# When do dried resist lines stay stuck?

Dear colleague,

Two polymer lines that drying has pressed face to face can keep a flat contact if their height $H$ exceeds

$$L_0=\left(\frac{3E'w^3s^2}{4W}\right)^{1/4}.$$

Here $w$ is the line width and $s$ the gap between the undeformed faces. $E'=E/(1-\nu^2)$ is the plane-strain modulus. $W$ is the work needed to separate unit area of the joined faces. Energies are per unit length along the lines.

My premises are two identical, isolated, elastic lines with smooth faces, built into a rigid substrate, with no liquid left. The leading law also takes the lines as thin, their slopes as small and their end sections as unrotated.

## Scaling and the prefactor

Let $L$ be the equilibrium unbonded length. For fixed $\nu$, and with $L$ independent of $H$ while a bonded part exists, dimensional analysis gives $L/w=\Phi(s/w,\,W/E'w)$. Thin-beam bending removes one group: $E'$ and $w$ enter through the stiffness $B=E'w^3/12$, and the elastic energy is proportional to $Bs^2$. The one length that remains is $(Bs^2/W)^{1/4}$.

For the prefactor, let $a$ be a trial unbonded length. Each line moves sideways by $s/2$ over this length, with zero slope at both ends, and stores $6B(s/2)^2/a^3$. The pair has energy

$$U(a)=\frac{E'w^3s^2}{4a^3}-W(H-a),$$

relative to upright lines. Setting $U'(a)=0$ gives $a=L_0$, and $U''>0$ makes it a minimum. If $H<L_0$, $U$ falls all the way to $a=H$, so the flat contact peels off completely.

At the minimum $U=W(4L_0/3-H)$. This separates three ranges of height:

- $H<L_0$: no flat contact in equilibrium.
- $L_0<H<4L_0/3$: the contact is a local minimum, but upright lines have lower energy.
- $H>4L_0/3$: the contact has lower energy than upright lines.

## Your lines

Take $w=$ 20 nm, $s=$ 20 nm and $H=$ 160 nm. I assume $E=$ 3 GPa, $\nu=$ 0.35 and $W=$ 0.08 J/m², so the numbers belong to this model resist. Then $E'=$ 3.42 GPa, $L_0=$ 101 nm and $4L_0/3=$ 134 nm. The model lines lie in the third range.

The bonded fraction of the height is $f=1-L_0/H=$ 0.371. If one parameter $p$ varies and the others stay fixed, $f=1-(p/p_c)^n$:

| $p$ | $n$ | Threshold $p_c$ | Model value | Contact for |
|---|---|---|---|---|
| $H$ | $-1$ | $L_0$ | 101 nm | $p>p_c$ |
| $W$ | $-1/4$ | $3E'w^3s^2/4H^4$ | 0.0125 J/m² | $p>p_c$ |
| $s$ | $1/2$ | $(4WH^4/3E'w^3)^{1/2}$ | 50.6 nm | $p<p_c$ |
| $w$ | $3/4$ | $(4WH^4/3E's^2)^{1/3}$ | 37.1 nm | $p<p_c$ |
| $E'$ | $1/4$ | $4WH^4/3w^3s^2$ | 21.8 GPa | $p<p_c$ |

Near threshold, with $\delta=p/p_c-1$,

$$f=-n\delta-\tfrac12 n(n-1)\delta^2+\dots$$

Far inside the contact range $f$ tends to 1 within the thin-line law, and the deficit is $(p/p_c)^n$.

## Short unbonded lengths: end rotation and shear

Now let the end sections rotate and the line shear. Take the two ends as equally compliant in rotation; under a sideways force $P$ the end moments then have magnitude $M=Pa/2$. Let the two end rotations add up to $4\lambda M/(E'w^2)$, with constant $\lambda$. With shear modulus $G$ and shear coefficient 5/6, define $\beta=6E'/5G=12/[5(1-\nu)]$ for an isotropic resist. Adding the bending, rotation and shear displacements gives the compliance

$$C(a)=\frac{a^3+\lambda wa^2+\beta w^2a}{E'w^3}.$$

The elastic energy of the pair is $s^2/4C$. Balancing its release against $W$ gives

$$\frac{3(a^3+\lambda wa^2+\beta w^2a)^2}{3a^2+2\lambda wa+\beta w^2}=L_0^4.$$

For $L_0\gg w$, expansion in $w/L_0$ yields $L=L_0-\lambda w/3+\dots$. If the ends are rigid, $\lambda=0$, the first correction comes from shear: $L=L_0-5\beta w^2/(12L_0)+\dots$.

In the opposite limit of the same beam model, $L\ll w$, shear dominates:

$$L=L_s\left[1+\frac12\left(\frac1\beta-\frac{\lambda^2}{\beta^2}\right)\frac{L_s^2}{w^2}+\dots\right],\qquad L_s=\frac{L_0^2}{w\sqrt{3\beta}}.$$

Thus $L$ changes from $s^{1/2}W^{-1/4}$ to $sW^{-1/2}$ scaling. The leading laws meet at $L_0=w\sqrt{3\beta}$.

With an assumed $\lambda=$ 2, the full balance gives $L=$ 84.2 nm for your geometry. This is below $L_0$, so compliance of the ends and shear make sticking possible for shorter lines.

The change from shear to thin-line scaling appears when $L$ from the full balance is plotted against the gap $s$, together with the two leading laws, at fixed $w=$ 20 nm, $E'=$ 3.42 GPa, $\nu=$ 0.35, $W=$ 0.08 J/m² and $\lambda=$ 2. The full balance follows $L_s$ at narrow gaps and approaches $L_0$ at wide ones. Where the two laws meet, at $s=$ 8.75 nm, it lies clearly below both.

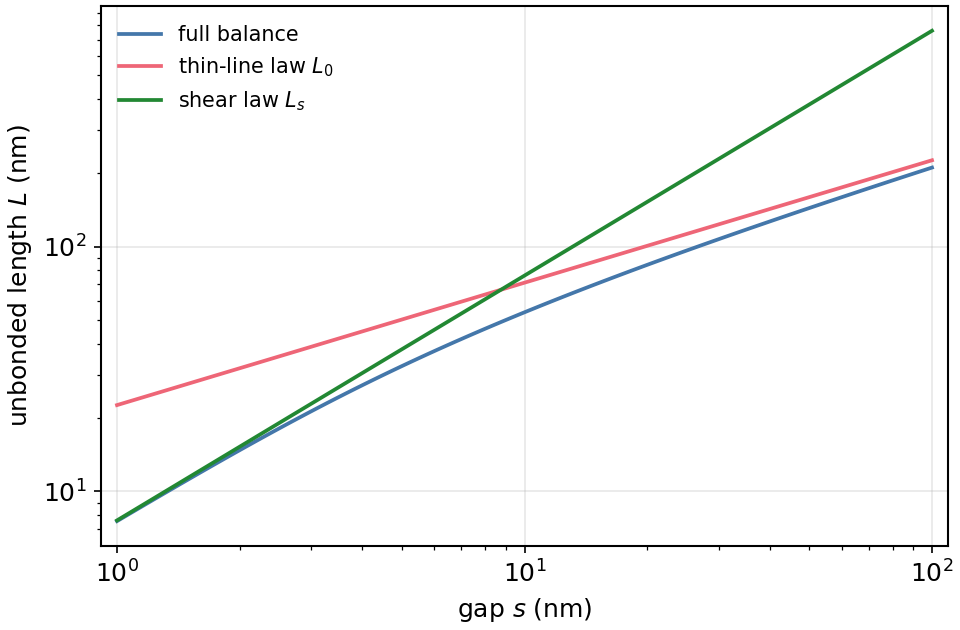

## Wide gaps: finite slope

Return to unrotated ends without shear, but let the slope angle $\theta$ be finite and the line inextensible. The sideways displacement is $\int\sin\theta\,d\sigma$, with $\sigma$ the arc length. Put $D=s/2$ and insert the small-slope profile $\theta=6(D/a)t(1-t)$, $t=\sigma/a$, into the cubic term of the sine. To keep the displacement $D$, the integral $\int\theta\,d\sigma$ must grow by the factor $1+\tfrac{9}{35}(D/a)^2$. The energy grows by the square of this factor to leading order; the change of profile enters at higher order because the profile minimises the energy. Minimising again gives

$$L=L_0+\frac{3s^2}{56L_0}+\dots$$

For your lines this shift is 0.213 nm.

For very wide gaps, let $F$ be the sideways force and $\theta_m$ the largest angle. The bending equation integrates to

$$\tfrac12B\left(\frac{d\theta}{d\sigma}\right)^2=F(\sin\theta_m-\sin\theta).$$

At the bond edge $\theta=0$, and the two lines release $2F\sin\theta_m=W$ per unit peeled length. As $s\sqrt{W/B}\to\infty$, $\theta_m\to\pi/2$ and $F\to W/2$. Integrating $1-\sin\theta$ along both halves of the line then gives

$$L\to\frac s2+4(\sqrt2-1)\sqrt{\frac BW}.$$

The first term is the half gap that each line must span; the second is the extra length in its two bends. This limit also presumes $\sqrt{B/W}\gg w$. The leading laws $L_0$ and $s/2$ meet at $s=12\sqrt{B/W}$.

## Where the crossovers lie

Each entry varies one parameter and holds the others at the model values. For $s$ and $w$, the thin-line law lies between the two crossovers.

| Parameter | Meeting with shear law | Model value | Meeting with wide-gap law | Model value |
|---|---|---|---|---|
| $W$ | $E's^2/12\beta^2w$ | 0.418 J/m² | $12E'w^3/s^2$ | 821 J/m² |
| $s$ | $\beta(12wW/E')^{1/2}$ | 8.75 nm | $(12E'w^3/W)^{1/2}$ | 2030 nm |
| $w$ | $E's^2/12\beta^2W$ | 104 nm | $(Ws^2/12E')^{1/3}$ | 0.921 nm |
| $E'$ | $12\beta^2wW/s^2$ | 0.654 GPa | $Ws^2/12w^3$ | 3.33 × 10⁻⁴ GPa |

For $W$ and $E'$ both meetings lie on the same side, strong adhesion or soft resist, and the thin-line law holds on the other side of both. The shear crossover is reached first when $s<w\sqrt{12\beta}$, which your geometry satisfies. Height has no entry because $L$ does not depend on $H$ while a bonded part exists and $\lambda$ is constant; $H$ decides whether that equilibrium fits on the line.